# What injection rate keeps the precursor fraction constant along a hot-wall batch load?

**Question.** I have a long horizontal low-pressure CVD tube with a row of wafers at one temperature, and I deposit germanium on them from germane. If all the gas enters at one end, the germane fraction falls along the load. I want to hold it at a fixed value $x$ by adding fresh gas through a perforated injector that runs beside the wafers. My supply is 10 percent germane in hydrogen. The load consumes $s$ moles of germane per unit length and time. Should I inject $q=s/y$ moles of gas per unit length and time, where $y$ is the germane fraction of the supply, so that each consumed molecule is replaced? Or does the extra hydrogen change the answer?

---

**Answer.** The extra hydrogen does change it. For a precursor of which each consumed molecule forms $n$ gas molecules, the required rate is

$$q=\frac{s\,[1+(n-1)x]}{y-x},$$

with the inlet gas already at fraction $x$. Replacing the consumed molecules one for one keeps the *flow* of precursor constant, while the total flow grows, so the *fraction* falls. The derivation follows from two mole balances.

## Premises and notation

Let $z$ run along the load from the inlet ($z=0$) to the outlet end ($z=L$). All flows are molar, and all fractions are mole fractions.

- $F(z)$ is the total gas flow through the cross-section at $z$, in moles per time, counted positive towards the outlet. Its inlet value is $F_0>0$.
- $X(z)$ is the actual precursor fraction at $z$, and $x$ is the constant target value.
- $q$ is the total injected flow per length, with precursor fraction $y$.
- $s$ is the precursor consumption per length.

The premises are these:

1. The reactor is in a steady state.
2. The gas moves in plug flow: it is mixed over each cross-section, and it is carried along $z$ by the flow alone.
3. Temperature and total pressure are uniform along the load.
4. The load is uniform: it has the same reacting area per length everywhere. The row of wafers is treated as a continuous distribution of area, and the injector as a continuous source.
5. The precursor is consumed by one overall reaction. Each consumed molecule forms $n\ge 1$ gas molecules, which stay in the gas.
6. The fractions satisfy $0<x<y\le 1$, and $s>0$.

For germane the overall reaction is

$$\mathrm{GeH_4(g)\rightarrow Ge(s)+2\,H_2(g)},$$

so $n=2$. The germanium atom leaves the gas, and two hydrogen molecules take the place of one germane molecule.

## Step 1: balance of all gas molecules

Take the slice between $z$ and $z+dz$. Per unit time, $F(z)$ enters from upstream and $q\,dz$ enters from the injector. The reaction removes $s\,dz$ moles of precursor and adds $n s\,dz$ moles of product. In a steady state the outflow equals the sum of these terms:

$$F(z+dz)=F(z)+q\,dz+(n-1)s\,dz .$$

Dividing by $dz$ and letting $dz\to0$ gives

$$\frac{dF}{dz}=q+(n-1)s. \tag{1}$$

## Step 2: balance of the precursor

In plug flow the precursor crosses a section at the rate $XF$. The injector adds $yq\,dz$ to the slice, and the reaction removes $s\,dz$. Therefore

$$\frac{d(XF)}{dz}=yq-s. \tag{2}$$

The number $n$ is absent here, because the products are not precursor.

## Step 3: demand a constant fraction

Set $X(z)=x$ for all $z$. Since $x$ is constant, the left side of (2) is $x\,dF/dz$, and (1) supplies the derivative:

$$x\,[\,q+(n-1)s\,]=yq-s .$$

Collect the terms in $q$ on one side:

$$q\,(y-x)=s\,[1+(n-1)x]. \tag{3}$$

Because $y>x$, division by $y-x$ is allowed, and it gives

$$\boxed{\,q=\frac{s\,[1+(n-1)x]}{y-x}\,} \tag{4}$$

Equation (3) can be read as a budget. Each injected mole brings $y$ moles of precursor, but $x$ of them are needed to hold that same mole of gas at the target fraction. The surplus is $y-x$. Each consumed mole of precursor must be replaced, and the net $n-1$ moles of new gas must also be brought up to fraction $x$. The demand is $1+(n-1)x$.

The premise $y>x$ is also necessary. The right side of (3) is positive, so no injection rate $q\ge0$ can satisfy it when $y\le x$.

## Step 4: the converse, and the role of the inlet

So far, a constant fraction implies (4). It remains to show that (4) produces a constant fraction. Multiply (1) by $x$ and subtract it from (2):

$$\frac{d}{dz}\big[F\,(X-x)\big]=q(y-x)-s\,[1+(n-1)x]. \tag{5}$$

With (4) the right side vanishes. Hence $F(X-x)$ keeps its inlet value, and

$$X(z)-x=\big(X(0)-x\big)\,\frac{F_0}{F(z)} . \tag{6}$$

If the inlet gas is at $x$, then $X(z)=x$ along the whole load. If it is not, the deviation remains and is diluted in proportion to the growing total flow. This is why the condition on the inlet gas belongs to the result.

Equation (6) was derived for a prescribed consumption $s$. In a reactor the consumption responds to the fraction, so let it be a function $S(X)$ that does not decrease with $X$. The injector is set for the target, which means that (4) holds with $s=S(x)$. Equation (5) then becomes

$$\frac{d}{dz}\big[F(X-x)\big]=-[1+(n-1)x]\,\big[S(X)-S(x)\big]. \tag{7}$$

Write $D=F(X-x)$ and multiply (7) by $2D$. Since $F>0$, the factor $D$ has the sign of $X-x$. The difference $S(X)-S(x)$ has the same sign or is zero. Therefore

$$\frac{d(D^2)}{dz}\le 0 .$$

If $X(0)=x$, then $D^2$ starts at zero, cannot become negative and cannot grow, so $X=x$ throughout. For any other inlet fraction, $|D|$ does not exceed its inlet value. Equation (1) with $n\ge1$ gives $F\ge F_0+qz$, and so

$$|X(z)-x|\le |X(0)-x|\,\frac{F_0}{F_0+qz}. \tag{8}$$

A consumption that rises with the precursor fraction thus does not amplify an inlet error.

## Step 5: why one constant $q$ is enough for germane in hydrogen

Equation (4) is local: $q$ must follow $s$ along the load. A constant $q$ requires a constant $s$, and this has to be checked against the composition of the gas.

Let the deposition rate per area be a function of temperature, total pressure and gas composition. The first two are uniform by premise. With germane in hydrogen, the carrier and the gaseous product are the same substance. The gas contains two species, with fractions $x$ and $1-x$, so a constant $x$ fixes the whole composition. The rate per area is then the same everywhere. With the same area per length, $s$ is constant, and by (4) so is $q$.

If the carrier is a different gas from the product, and the injected gas contains no product, there is a further condition. Let $w$ be the product fraction. Its balance is $d(wF)/dz=ns$. Inserting (4) into (1) gives

$$\frac{dF}{dz}=\frac{s\,[1+(n-1)y]}{y-x}. \tag{9}$$

A constant $w$ requires $w\,dF/dz=ns$, or

$$w=\frac{n\,(y-x)}{1+(n-1)y}.$$

The inlet gas would have to contain this product fraction as well. Otherwise $w$ drifts along the load, and a rate that depends on $w$ drifts with it. In the germane–hydrogen mixture this condition does not arise.

## Step 6: axial diffusion leaves the solution intact

Premise 2 excludes diffusion along $z$. For the constant-fraction solution this restriction can be lifted. In a two-component gas at uniform temperature and pressure, Fick's law adds a term to the precursor flow, which becomes

$$XF-K\frac{dX}{dz},$$

where $K$ is the product of flow cross-section, molar gas density and diffusion coefficient. The precursor balance is then

$$\frac{d}{dz}\left(XF-K\frac{dX}{dz}\right)=yq-s .$$

For $X=x$ the derivative $dX/dz$ vanishes, and the equation reduces to the one solved in Step 3. The same $q$ therefore maintains the same flat profile.

## Step 7: what the flat profile costs

Of the precursor injected per length, $yq$, the load consumes $s$. The ratio follows from (4):

$$\eta=\frac{s}{yq}=\frac{y-x}{y\,[1+(n-1)x]} . \tag{10}$$

As $x$ rises, the numerator falls and the denominator does not fall, so $\eta$ decreases. It tends to zero as $x\to y$, where $q$ grows without bound. It tends to one as $x\to0$, where (4) becomes $q=s/y$. The one-for-one replacement in the question is thus the limit of vanishing precursor fraction.

For a finite $x$, the choice $q=s/y$ makes the right side of (2) zero at the inlet. There $d(XF)/dz=0$, so $F\,dX/dz=-X\,dF/dz$. With (1) and $X(0)=x$ this gives

$$-\frac{1}{x}\left.\frac{dX}{dz}\right|_{0}=\frac{s}{F_0}\left(\frac1y+n-1\right). \tag{11}$$

The fraction starts to fall at once, at a relative rate set by the ratio of consumption to inlet flow.

## Numerical illustration: germane in hydrogen along a germanium load

Take a model load of length 1 m. The wafers have a diameter of 200 mm and a pitch of 10 mm, and both faces are coated. The surrounding tube has an inner diameter of 250 mm, and its hot wall is coated too. Wafer edges and the boat are left out of the area. The reacting area per length is

$$a=\frac{\pi d^2}{2b}+\pi D_t ,$$

with wafer diameter $d$, pitch $b$ and tube diameter $D_t$. Its value is 7.07 m² per metre.

The deposition flux $J$ is an assumed parameter of the model: 5 × 10¹⁴ germanium atoms per cm² and second on every coated surface, at the target fraction. Each deposited atom consumes one germane molecule, so

$$s=\frac{Ja}{N_A},$$

which is 5.87 × 10⁻⁵ mol/(m s).

The supply has $y$ = 10 percent, the target is $x$ = 5 percent, and $n=2$. Equation (4) becomes

$$q=\frac{s\,(1+x)}{y-x},$$

and gives $q/s$ = 21.0, or $q$ = 0.00123 mol/(m s).

For flow-controller settings, let 1 sccm be the molar flow of 1 cm³ per minute of ideal gas at 273.15 K and 1 atm. The injector then needs 1657 sccm per metre of load, spread evenly.

The inlet flow is chosen as 500 sccm. To bring it to the target fraction, mix 250 sccm of the supply with 250 sccm of pure hydrogen. The flows over the whole load are:

| Stream | Total gas (sccm) | Germane (sccm) |
|---|---:|---:|
| Inlet | 500.0 | 25.0 |
| Injected | 1657.5 | 165.7 |
| Net change by reaction | +78.9 | −78.9 |
| Outlet | 2236.4 | 111.8 |

The outlet fraction, germane divided by total gas, is 5.00 percent, equal to the target. By (10), the load consumes 47.6 percent of the injected germane.

With $q=s/y$ instead, the injector would deliver 789 sccm per metre. By (11), the germane fraction would then begin to fall at the inlet by a relative 1.74 percent per centimetre. The rate from (4) is larger by a factor of 2.10, and in this model it holds the fraction at 5 percent from the first wafer to the last.

The rate from (4) is compared with one-for-one replacement, $q=s/y$, through the germane fraction that each gives along the load. Both curves have the same inlet flow of 500 sccm at 5 percent germane, the same supply with 10 percent, and the consumption $s$ prescribed at its target value everywhere. The first curve stays flat, while the second falls most steeply at the inlet and reaches 1.83 percent at the outlet.

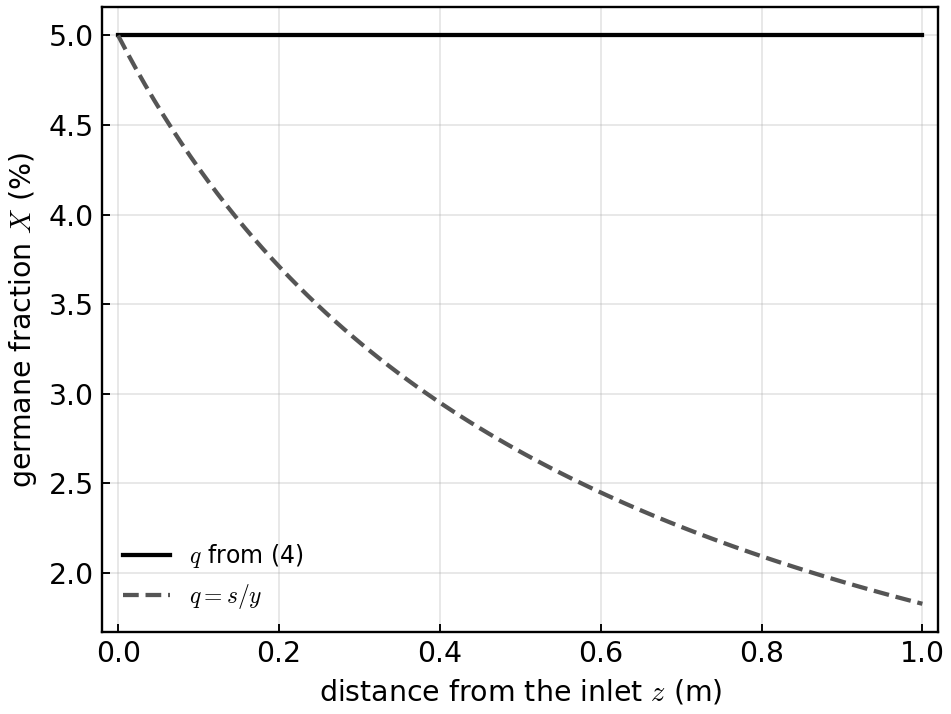

